\textbf{Student.} A closed-shell molecule has no spin density, and the spin--orbit coupling of a heavy atom X acts around X. How can it change the magnetic shielding of a light nucleus L next door, say $^{13}$C in CF$_3$I against CF$_3$Br?

\textbf{Lecturer.} Through three operators acting together: orbital Zeeman, spin--orbit and Fermi contact. We shall derive the term of the energy that is linear in each of them.

Conventions first. The nuclei are fixed, units are SI, and $\mathbf l$ and $\mathbf s$ are measured in units of $\hbar$. The spin moment of an electron is $-2\mu_B\mathbf s$ with $\mu_B>0$. The nucleus L carries a classical magnetic moment $\mathbf m$, whose energy in a uniform field $\mathbf B$ is $-\mathbf m\cdot(1-\sigma)\mathbf B$. The shielding tensor then follows from the electronic energy $E$ as
\begin{equation}
\sigma_{uv}=\left.\frac{\partial^2E}{\partial m_u\,\partial B_v}\right|_{m=B=0}.
\label{eq:def}
\end{equation}
A positive contribution to $\sigma$ weakens the field at L and lowers the chemical shift, defined as $\sigma_{\rm ref}-\sigma$. To a spin-free Hamiltonian $H_0$ we add
\begin{equation}
V=\mu_B\mathbf B\cdot\sum_i\mathbf l_i+\zeta\sum_i\mathbf l_i\cdot\mathbf s_i+A\,\mathbf m\cdot\sum_i\delta(\mathbf r_i-\mathbf R_L)\,\mathbf s_i,
\qquad A=\tfrac43\mu_0\mu_B.
\label{eq:V}
\end{equation}
Here $\mathbf l$ is taken about X, and $\zeta>0$ is the spin--orbit constant of the valence $p$ shell of X. The last term is the contact energy $-\tfrac23\mu_0\,\boldsymbol\mu_e\cdot\mathbf m\,\delta(\mathbf r-\mathbf R_L)$ with the electron moment $\boldsymbol\mu_e=-2\mu_B\mathbf s$ inserted.

\textbf{Student.} You have picked a gauge origin without saying so. You have also dropped the terms with $\mathbf B$ inside the spin--orbit operator, and the orbital and dipolar couplings to $\mathbf m$.

\textbf{Lecturer.} Those choices define what we compute. By $\sigma^{\rm SO}$ I mean the part of Eq.~\eqref{eq:def} that arises from Eq.~\eqref{eq:V} in first order in $\zeta$, with the gauge origin at X. It is one contribution to the shielding, and every result below concerns that contribution. We evaluate it for a bond model with three premises.

First, the bond lies along $z$ and there are four real orthonormal orbitals: a hybrid $h$ on L, a hybrid $t$ on X, and $p_x$ and $p_y$ on X. The hybrid $t$ contains $p_z$ with amplitude $c$, the rest being $s$. The bonding and antibonding orbitals are
\begin{equation}
\phi_1=a\,h+b\,t,\qquad \phi_2=b\,h-a\,t,\qquad a^2+b^2=1.
\end{equation}
All other atoms enter through the values of the parameters.

Second, we keep one-centre matrix elements and set the others to zero. Thus $\mathbf l$ acts within the $p$ shell of X, and the delta function at L has the single element $\rho_L=|h(\mathbf R_L)|^2$. A $p$ function vanishes at its own nucleus, so $\rho_L=f_s|\psi_s(L)|^2$, where $f_s$ is the $s$ fraction of $h$ and $\psi_s(L)$ is the valence $s$ orbital at the nucleus.

Third, $H_0$ is axially symmetric, and its ground state $|0\rangle$ is the determinant with $\phi_1$, $p_x$ and $p_y$ doubly occupied and $\phi_2$ empty. The singly excited configurations, coupled to singlets or triplets, are eigenstates of $H_0$ with positive excitation energies, which we treat as parameters.

\textbf{Student.} Equation~\eqref{eq:def} is a second derivative. Why should I need more than second-order perturbation theory?

\textbf{Lecturer.} Go through the orders. The first-order energy vanishes, because $\mathbf l$ has no diagonal elements in real orbitals and a spin operator has zero expectation value in a singlet. In second order, a term in $mB$ needs an excited state that both the Zeeman and the contact operator reach from $|0\rangle$. The first reaches singlets and the second triplets, so there is none. The spin--orbit operator connects the two kinds of state, and it enters in third order. With $\langle0|V|0\rangle=0$, Rayleigh--Schr\"odinger theory for a nondegenerate ground state gives
\begin{equation}
E^{(3)}=\sum_{N,N'\ne0}\frac{\langle0|V|N'\rangle\langle N'|V|N\rangle\langle N|V|0\rangle}{\Delta_{N'}\Delta_N},
\label{eq:third}
\end{equation}
where $\Delta_N$ is the excitation energy of state $N$.

Take $\mathbf B$ and $\mathbf m$ along $x$, across the bond, and quantise the spins along $x$. Rotating all spins by $\pi$ about $x$ leaves $H_0$, the singlet ground state, the Zeeman term and the contact term unchanged, but it reverses $l_ys_y+l_zs_z$. An energy linear in that part of the spin--orbit operator equals its own negative and is zero. We may therefore use
\begin{equation}
\begin{gathered}
V=\mu_BB\,\Lambda+\zeta\,W+Am\,F,\\
\Lambda=\sum_il_{x,i},\qquad W=\sum_il_{x,i}s_{x,i},\qquad F=\sum_iD_is_{x,i},
\end{gathered}
\end{equation}
with $D=\delta(\mathbf r-\mathbf R_L)$.

\textbf{Student.} The sign of the answer will hang on factors of $\mathrm i$ and on fermion signs. I want to see every matrix element.

\textbf{Lecturer.} Start with the orbitals. From $l_x=-\mathrm i(y\partial_z-z\partial_y)$ we have $l_xp_y=\mathrm ip_z$, $l_xp_z=-\mathrm ip_y$ and $l_xp_x=0$. The orbital $p_x$ therefore takes no part. Call the lone-pair orbital $p_y$ simply $n$, and label $\phi_1$ and $\phi_2$ by 1 and 2. The elements of $l_x$ and $D$ are
\begin{equation}
\begin{gathered}
l_{1n}=\mathrm ibc,\qquad l_{2n}=-\mathrm iac,\qquad l_{21}=0,\\
D_{11}=a^2\rho_L,\qquad D_{22}=b^2\rho_L,\qquad D_{21}=ab\rho_L.
\end{gathered}
\label{eq:orb}
\end{equation}
Both matrices are Hermitian, and every element of $D$ that involves $n$ is zero.

A one-electron operator takes $|0\rangle$ to single excitations, so both intermediate states in Eq.~\eqref{eq:third} are of that kind. With $f^\dagger$ and $f$ creating and annihilating electrons, the excitations from an occupied orbital $j$ to an empty orbital $r$ are
\begin{equation}
|j\to r;\pm\rangle=\frac{1}{\sqrt2}\left(f^\dagger_{r\uparrow}f_{j\uparrow}\pm f^\dagger_{r\downarrow}f_{j\downarrow}\right)|0\rangle.
\end{equation}
The upper sign gives the singlet, and the lower gives the triplet component with zero spin projection on $x$. Let $o$ be a spatial one-electron operator. For sums over electrons with zero ground-state expectation value, the Slater--Condon rules give
\begin{equation}
\begin{aligned}
\langle j\to r;+|\textstyle\sum o\,|0\rangle&=\sqrt2\,o_{rj},\\
\langle j\to r;-|\textstyle\sum o\,s_x|0\rangle&=o_{rj}/\sqrt2,\\
\langle k\to q;\pm|\textstyle\sum o\,|j\to r;\pm\rangle&=M,\\
\langle k\to q;\mp|\textstyle\sum o\,s_x|j\to r;\pm\rangle&=M/2,
\end{aligned}
\label{eq:rules}
\end{equation}
where $M=\delta_{jk}o_{qr}-\delta_{rq}o_{jk}$. In the first line the two spin directions contribute equally, which gives $2/\sqrt2$. The factor $s_x=\pm\tfrac12$ halves each element and reverses the relative sign of the two spin directions, so it exchanges singlet and triplet. The first term of $M$ moves the excited electron. The second moves the hole, and its minus sign comes from anticommuting the fermion operators.

\textbf{Student.} And how many states survive in the double sum?

\textbf{Lecturer.} Three. By Eqs.~\eqref{eq:orb} and \eqref{eq:rules}, each operator takes $|0\rangle$ to a single state. The operator $\Lambda$ reaches the singlet $S=|n\to2;+\rangle$, $W$ reaches the triplet $T=|n\to2;-\rangle$, and $F$ reaches the bond triplet $U=|1\to2;-\rangle$. Call their excitation energies $\Delta_S$, $\Delta_T$ and $\Delta_U$. The elements we need are
\begin{equation}
\begin{aligned}
\langle S|\Lambda|0\rangle&=-\mathrm i\sqrt2\,ac,&\qquad\langle U|W|S\rangle&=\mathrm ibc/2,\\
\langle T|W|0\rangle&=-\mathrm iac/\sqrt2,&\langle U|\Lambda|T\rangle&=\mathrm ibc,\\
\langle U|F|0\rangle&=ab\rho_L/\sqrt2,&\langle T|F|S\rangle&=b^2\rho_L/2.
\end{aligned}
\label{eq:elements}
\end{equation}
In the first two entries on the right the hole moves from $n$ to $\phi_1$, so $M=-l_{n1}=\mathrm ibc$. In the last one the orbitals stay the same, and $M=D_{22}-D_{nn}$.

The three operators can be ordered in six ways, which form three complex-conjugate pairs. With $Q=a^2b^2c^2\rho_L$, one member of each pair is
\begin{equation}
\begin{aligned}
\langle0|F|U\rangle\langle U|W|S\rangle\langle S|\Lambda|0\rangle&=\frac{ab\rho_L}{\sqrt2}\,\frac{\mathrm ibc}{2}\,(-\mathrm i\sqrt2\,ac)=\frac Q2,\\
\langle0|W|T\rangle\langle T|F|S\rangle\langle S|\Lambda|0\rangle&=\frac{\mathrm iac}{\sqrt2}\,\frac{b^2\rho_L}{2}\,(-\mathrm i\sqrt2\,ac)=\frac Q2,\\
\langle0|F|U\rangle\langle U|\Lambda|T\rangle\langle T|W|0\rangle&=\frac{ab\rho_L}{\sqrt2}\,(\mathrm ibc)\,\frac{-\mathrm iac}{\sqrt2}=\frac Q2.
\end{aligned}
\label{eq:paths}
\end{equation}
Adding the conjugates doubles each line. Dividing by the excitation energies of the two intermediate states gives
\begin{equation}
\begin{gathered}
E^{(3)}=\mu_BB\,\zeta\,Am\,Q\,G,\\
G=\frac1{\Delta_S\Delta_U}+\frac1{\Delta_S\Delta_T}+\frac1{\Delta_T\Delta_U}
=\frac{\Delta_S+\Delta_T+\Delta_U}{\Delta_S\Delta_T\Delta_U}.
\end{gathered}
\label{eq:E3}
\end{equation}
By Eq.~\eqref{eq:def}, $\sigma^{\rm SO}_{xx}=\tfrac43\mu_0\mu_B^2\,\zeta QG$, and axial symmetry gives the same value for $\sigma^{\rm SO}_{yy}$.

\textbf{Student.} I expected one singlet gap times one triplet gap in the denominator. Your third term has two triplets.

\textbf{Lecturer.} It is the ordering with the Zeeman operator in the middle. That operator is spin-free, so it connects the triplet made by spin--orbit coupling to the triplet made by the contact term. Its numerator equals the other two, so for equal gaps it supplies a third of the sum. You may write $G$ as $1/(\Delta_S\Delta_U)$ times $1+(\Delta_S+\Delta_U)/\Delta_T$, but you must keep that second factor.

\textbf{Student.} What about a field along the bond? And the field acts on the spins too.

\textbf{Lecturer.} Along the bond the operators are $\sum l_z$ and $\sum l_zs_z$. Since $l_z$ connects $p_x$ with $p_y$, and both are full, each of these operators annihilates $|0\rangle$. Every ordering has at least one of them next to the ground state, so $\sigma^{\rm SO}_{zz}=0$.

The spin Zeeman operator is proportional to the total spin and annihilates the singlet $|0\rangle$. That leaves it the middle position, where it connects components of one and the same triplet. The contact operator reaches the bond triplet and the spin--orbit operator reaches the lone-pair triplets, so this term vanishes as well.

The isotropic mean, a third of the trace, is therefore $\tfrac23\sigma^{\rm SO}_{xx}$. In terms of the fine-structure constant $\alpha$, the hartree $E_h$ and the Bohr radius $a_0$ we have $\mu_0\mu_B^2=\pi\alpha^2E_ha_0^3$, and hence
\begin{equation}
\sigma^{\rm SO}=\frac89\mu_0\mu_B^2\,\zeta QG
=\frac{8\pi}{9}\,\alpha^2\,a^2b^2c^2\,f_s\,a_0^3|\psi_s(L)|^2\;\zeta E_h\,G.
\label{eq:result}
\end{equation}
Every factor is positive, so occupied lone pairs on X shield L.

This also answers your first question. By the Hellmann--Feynman theorem $\partial E/\partial m=A\langle F\rangle$, so the spin density at L is $\langle F\rangle=\sigma^{\rm SO}_{xx}B/A$. It is zero without the field and zero without spin--orbit coupling. With both present it is parallel to $\mathbf B$, so the electron moment at L, and with it the contact field, opposes $\mathbf B$.

\textbf{Student.} That sign still rests on the minus sign for moving a hole. Can you get it without many-electron states?

\textbf{Lecturer.} Yes, for independent electrons with orbital energies $\varepsilon$. Then $\Delta_S=\Delta_T=\Delta=\varepsilon_2-\varepsilon_n$ and $\Delta_U=\Delta'=\varepsilon_2-\varepsilon_1$, and each spin direction is a separate problem. An electron with $s_x=\pm\tfrac12$ feels the perturbation $(\mu_BB\pm\zeta/2)\,l_x$, while the contact term shifts the energy of $h$ by $v=\pm Am\rho_L/2$. Absorb $v$ into the orbitals and work to second order in $l_x$. The mixing of the two occupied orbitals cancels in the sum of their energies, which leaves the excitation $n\to2$:
\begin{equation}
E^{(2)}=-\sum_\pm\left(\mu_BB\pm\frac\zeta2\right)^2g\!\left(\pm\frac{Am\rho_L}{2}\right),
\qquad g(v)=\frac{c^2a(v)^2}{\Delta(v)}.
\end{equation}
To first order, the shift $v$ raises $\varepsilon_2$ by $b^2v$. It also adds $-(abv/\Delta')\,\phi_2$ to $\phi_1$, which changes $a$ by $-ab^2v/\Delta'$. Therefore
\begin{equation}
g'(0)=-a^2b^2c^2\left(\frac1{\Delta^2}+\frac2{\Delta\Delta'}\right).
\end{equation}
The part of $E^{(2)}$ that is linear in each of $B$, $\zeta$ and $m$ is $-\mu_BB\,\zeta\,Am\,\rho_L\,g'(0)$. This is Eq.~\eqref{eq:E3} for these gaps, with the same sign and the same factor.

\textbf{Student.} Then a heavy neighbour has to shield, since Eq.~\eqref{eq:result} contains nothing that could turn negative.

\textbf{Lecturer.} Its sign came from the premise that $p_x$ and $p_y$ are full. Change that premise and make them empty orbitals of X, with $\phi_1$ still doubly occupied and all gaps positive. Now $S=|1\to n;+\rangle$ and $T=|1\to n;-\rangle$, while $U$ is unchanged. The rules of Eq.~\eqref{eq:rules} give
\begin{equation}
\begin{aligned}
\langle S|\Lambda|0\rangle&=-\mathrm i\sqrt2\,bc,&\qquad\langle U|W|S\rangle&=-\mathrm iac/2,\\
\langle T|W|0\rangle&=-\mathrm ibc/\sqrt2,&\langle U|\Lambda|T\rangle&=-\mathrm iac,\\
\langle U|F|0\rangle&=ab\rho_L/\sqrt2,&\langle T|F|S\rangle&=-a^2\rho_L/2.
\end{aligned}
\end{equation}
This time the electron moves, from $n$ to $\phi_2$, so $M=l_{2n}$ in the first two entries on the right. In the last one $M=D_{nn}-D_{11}$. Each of the three products in Eq.~\eqref{eq:paths} becomes $-Q/2$, and the component along the bond is again zero because $l_z$ acts on empty orbitals. Equation~\eqref{eq:result} thus holds with the opposite sign and with the gaps of the new states. Occupied lone pairs shield, empty $p$ orbitals deshield, and either effect grows as its gaps shrink.

\textbf{Student.} The triplet $U$ would also carry a contact coupling between the two nuclei. But that needs $s$ density at X, whereas your mechanism needs $p$ character there. How can the two run in parallel?

\textbf{Lecturer.} They share the L end of the bond. Give X a moment $\mathbf m_X$ with a contact operator $F_X$ of the same form as $F$, and define the reduced coupling $K$ by the energy $K\,\mathbf m\cdot\mathbf m_X$. Let $\rho_X=|t(\mathbf R_X)|^2$ be nonzero. The delta function at X has the element $-ab\rho_X$ between $\phi_2$ and $\phi_1$, so $\langle U|F_X|0\rangle=-ab\rho_X/\sqrt2$. The cross term of the second-order energy gives
\begin{equation}
K=-\frac{2A^2\langle0|F|U\rangle\langle U|F_X|0\rangle}{\Delta_U}
=\frac{16}{9}\mu_0^2\mu_B^2\,\frac{a^2b^2\rho_L\rho_X}{\Delta_U}.
\end{equation}
Dividing Eq.~\eqref{eq:result} by this expression removes $a^2b^2\rho_L$:
\begin{equation}
\sigma^{\rm SO}=\pm K\,\frac{\zeta c^2}{2\mu_0\rho_X}\,\frac{\Delta_S+\Delta_T+\Delta_U}{\Delta_S\Delta_T}.
\end{equation}
The upper sign belongs to full $p_x$ and $p_y$, the lower to empty ones. At fixed gaps and fixed properties of X, a change in the $s$ fraction on L or in the polarity of the bond multiplies $\sigma^{\rm SO}$ and $K$ by the same factor. Both vanish if $h$ is a pure $p$ orbital. The model's $K$ is positive for either filling, so the sign of $K$ does not fix the sign of $\sigma^{\rm SO}$.

\textbf{Student.} The nuclear charge $Z$ of X has not appeared yet. For a hydrogen-like ion $\zeta$ goes as $Z^4$. Should the shielding do the same?

\textbf{Lecturer.} That depends on how the orbital is normalised, so let us derive $\zeta$, using atomic units for this step. For a normalised radial function $u(r)/r$ in a central potential energy $\Phi(r)$,
\begin{equation}
\zeta=\frac{\alpha^2}{2}\int_0^\infty u^2\,\frac1r\frac{d\Phi}{dr}\,dr.
\end{equation}
I add two premises. The integral is evaluated with the inner form of the problem, in which $\Phi=-Z/r$ and the orbital energy is set to zero beside $Z/r$. The amplitude of $u$ is fixed by semiclassical normalisation over the whole orbit. For a $p$ electron the inner radial equation and its regular solution are
\begin{equation}
u''=\left(\frac2{r^2}-\frac{2Z}{r}\right)u,\qquad u=C\sqrt{2r}\,J_3\!\left(\sqrt{8Zr}\right),
\end{equation}
where $J_3$ is a Bessel function. At large argument $J_3(x)$ oscillates with amplitude $\sqrt{2/\pi x}$. Hence $u$ joins a semiclassical wave of amplitude $C\sqrt{2/\pi P}$, with the local momentum $P=\sqrt{2Z/r}$. Continue that wave through the allowed region with the local momentum of the full potential, and replace the squared cosine by $\tfrac12$. Normalisation then reads $(C^2/\pi)\int dr/P=1$. The radial period is $2\int dr/P=2\pi/\omega$, so $C^2=\omega$. Substituting $x=\sqrt{8Zr}$ leads to a Weber--Schafheitlin integral:
\begin{equation}
\zeta=16\,\alpha^2Z^2\omega\int_0^\infty\frac{J_3(x)^2}{x^3}\,dx=\frac{16\,\alpha^2Z^2\omega}{96}.
\end{equation}
In ordinary units this is
\begin{equation}
\zeta=\tfrac16(Z\alpha)^2\,\hbar\omega.
\label{eq:zeta}
\end{equation}
A hydrogen-like $2p$ electron has $\hbar\omega=Z^2E_h/8$, which gives your fourth power, $\zeta=\alpha^2Z^4E_h/48$. For the valence shells I take as a further premise that the period is set by the screened outer region and is the same for the atoms compared. Then $\zeta$ grows as $Z^2$, and so does $\sigma^{\rm SO}$ at fixed bond coefficients and gaps. Since $\zeta$ itself contains $\alpha^2$, Eq.~\eqref{eq:result} is of order $\alpha^4$ overall.

\textbf{Student.} Now give me numbers for the two carbon atoms, and tell me what goes in.

\textbf{Lecturer.} We represent CF$_3$Br and CF$_3$I by two model C--X bonds with full lone pairs and with $Z=35$ and $Z=53$. Every other parameter is assumed, so the results belong to the models and are not measured properties of the molecules. For both bonds assume $f_s=0.25$, $a_0^3|\psi_s(L)|^2=3$, $a^2=0.5$, $c^2=0.9$ and $\hbar\omega=25$~eV. These values give $Qa_0^3=0.169$. The assumed gaps, chosen smaller for the iodide, stand in the first three rows of the table. The other rows follow from Eqs.~\eqref{eq:zeta}, \eqref{eq:E3} and \eqref{eq:result}, with shieldings in parts per million.

\begin{center}
\begin{tabular}{lcc}
\hline
 & CF$_3$Br model & CF$_3$I model\\
\hline
$\Delta_S$ (eV), assumed & 6 & 5\\
$\Delta_T$ (eV), assumed & 5.5 & 4.5\\
$\Delta_U$ (eV), assumed & 7.5 & 6\\
$\zeta$ (eV) & 0.272 & 0.623\\
$G$ (eV$^{-2}$) & 0.0768 & 0.115\\
$\sigma^{\rm SO}_{xx}$ (ppm) & 21.4 & 73.3\\
$\sigma^{\rm SO}$ (ppm) & 14.2 & 48.9\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} The two shieldings differ by a factor of 3.43. That is more than the ratio of the squared charges.

\textbf{Lecturer.} The $Z^2$ law was derived at fixed gaps. Here $Q$ is the same for both bonds, so the ratio is the product of 2.29 from $\zeta$ and 1.50 from $G$, the second factor coming from the smaller assumed gaps of the iodide. The term with two triplet gaps supplies the fraction $\Delta_S/(\Delta_S+\Delta_T+\Delta_U)$ of the result, which is 32 per cent for the iodide. Both carbon nuclei are shielded, because the lone pairs are full. The spin--orbit Fermi-contact mechanism places the $^{13}$C chemical shift of the CF$_3$I model 34.6~ppm below that of the CF$_3$Br model.

The shielding rises along two parabolas, which show Eq.~\eqref{eq:result} against $Z$ for the two sets of assumed gaps, with $Qa_0^3=0.169$ and $\hbar\omega=25$~eV held fixed. Following the lower curve from Br to I takes $\sigma^{\rm SO}$ from 14.2 to 32.7~ppm through $\zeta$ alone. The step to the upper curve, at 48.9~ppm, is the effect of the smaller gaps.

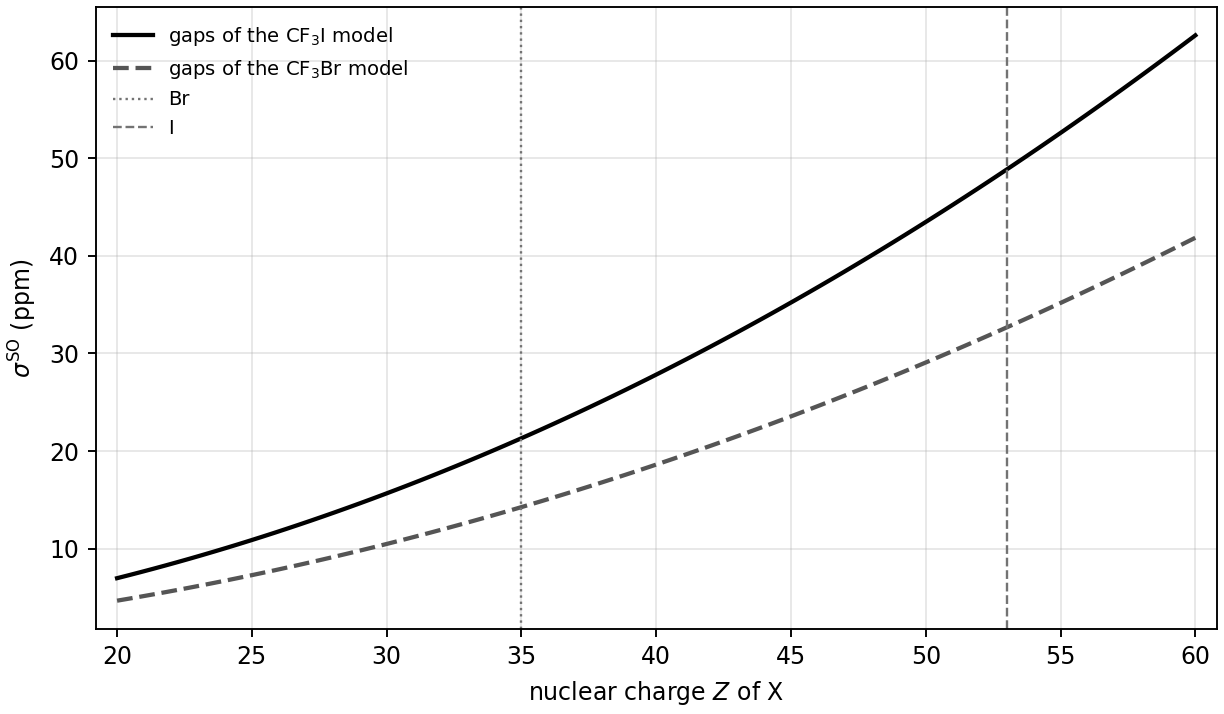

